## How the insertion voltage of a small cluster responds

**Setting.** A model electrochemical memory cell stores hydrogen in free palladium hydride spheres, 3 nm in diameter in the hydrogen-poor phase $a$. Each sphere converts wholly to the hydrogen-rich phase $b$, taking up $\Delta x$ hydrogen atoms per Pd atom, with one electron each. The assumed parameters are $\Delta x=$ 0.6, volumes per Pd atom $v_a=$ 0.015 nm³ and $v_b=$ 0.0165 nm³, and surface energies $\gamma_a=\gamma_b=$ 1.5 J/m². Both phases are taken as incompressible, with compositions and surface energies independent of size.

The voltage $V$ is measured against a counter electrode of fixed hydrogen chemical potential, so a rise $\Delta\mu$ in the cluster changes it by $\Delta V=-\Delta\mu/e$, with $e>0$. Shifts are relative to the bulk.

**Question.** What happens to $\Delta V$ if, starting each time from this setting,

1. the diameter is doubled;
2. $\gamma_b$ alone falls to 1.35 J/m²;
3. the phase change is suppressed, and hydrogen enters one solid solution with an assumed isotropic surface stress $f=$ 3 N/m?

### The result needed

A sphere of radius $r$ contains $4\pi r^3/(3v)$ Pd atoms, so its surface area per Pd atom is $3v/r$. At the conversion voltage, the free energy gained or lost by the sphere balances that of the hydrogen transferred. The surface contribution is therefore

$$\Delta V=-\frac{1}{e\,\Delta x}\left(\frac{3\gamma_b v_b}{r_b}-\frac{3\gamma_a v_a}{r_a}\right).$$

The number of Pd atoms is conserved, so $r_b=r_a(v_b/v_a)^{1/3}$. With $s=(v_b/v_a)^{2/3}$, the ratio of the two surface areas,

$$\Delta V=-\frac{3v_a}{e\,\Delta x\,r_a}\,(\gamma_b s-\gamma_a).$$

In a solid solution, the balance $p\,dV_{\rm s}=f\,dA$ for a sphere of volume $V_{\rm s}$ and area $A$ gives an excess pressure $p=2f/r$. If the partial volume $\Omega$ of hydrogen is independent of pressure, then at fixed composition

$$\Delta\mu=\frac{2f\Omega}{r},\qquad \Delta V=-\frac{2f\Omega}{e\,r}.$$

### Reasoning

Initially, insertion enlarges the surface by 6.56 percent at constant $\gamma$. This costs energy, so $\Delta V<0$.

1. Doubling the diameter doubles $r_a$ and leaves the bracket unchanged. The shift stays negative and halves.

2. The sign changes when $\gamma_b/\gamma_a$ falls below $1/s=$ 0.938. The new ratio is 0.900, so the surface energy falls on insertion and $\Delta V$ becomes positive. Its size relative to the initial shift follows from
$$\frac{\gamma_b s/\gamma_a-1}{s-1}=$$ −0.624.

3. Expansion against a positive $f$ costs work, so the shift is negative. Take $\Omega=(v_b-v_a)/\Delta x$ and $r=r_a$. For equal surface energies $\gamma$ and small expansion, $s-1\to\frac23(v_b-v_a)/v_a$, and the initial shift tends to $-2\gamma\Omega/(e r_a)$. Since $f=2\gamma$ here, the shift should roughly double.

### Calculation

| Case | $\Delta V$ (mV) | Ratio to initial shift |
|---|---:|---:|
| Initial setting | −30.7 | 1 |
| 1. Diameter doubled | −15.4 | 0.500 |
| 2. $\gamma_b$ lowered | 19.2 | −0.624 |
| 3. Solid solution | −62.4 | 2.03 |

The three predictions hold for the model. With the other parameters fixed, the magnitude of the plateau shift is inversely proportional to the diameter, while the change in total surface energy sets its sign. In the solid solution, the sign follows from the product $f\Omega$.

Spheres 3 nm and 6 nm in diameter are compared here by their plateau shift as $\gamma_b$ varies, with $\gamma_a=$ 1.5 J/m², $\Delta x$ and the volumes per Pd atom held fixed. Both lines pass through zero at the same $\gamma_b=\gamma_a/s=$ 1.41 J/m², so the diameter does not affect where the sign changes. On either side of this point, the larger sphere has half the shift of the smaller one.

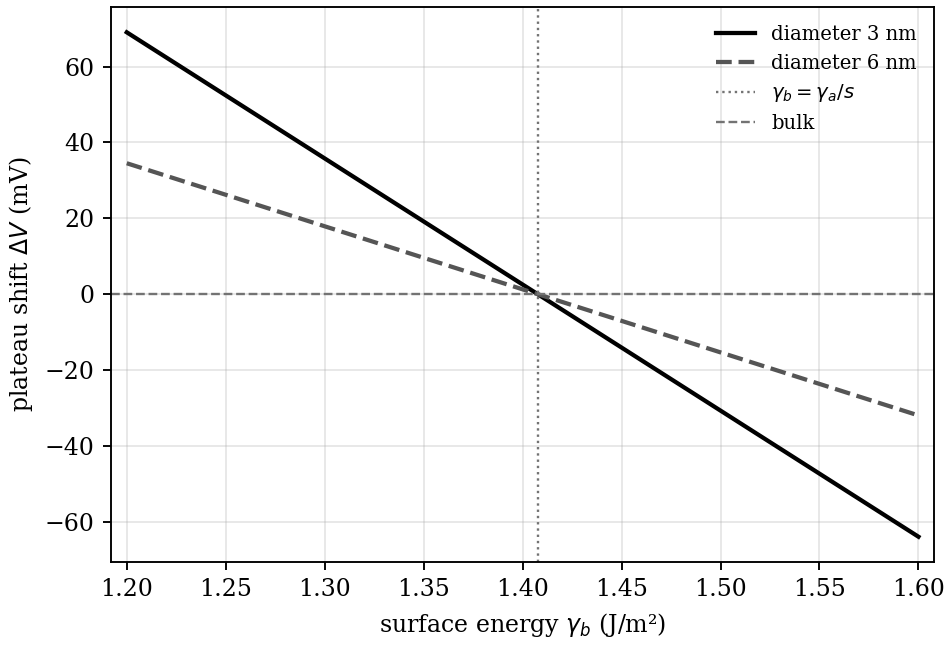

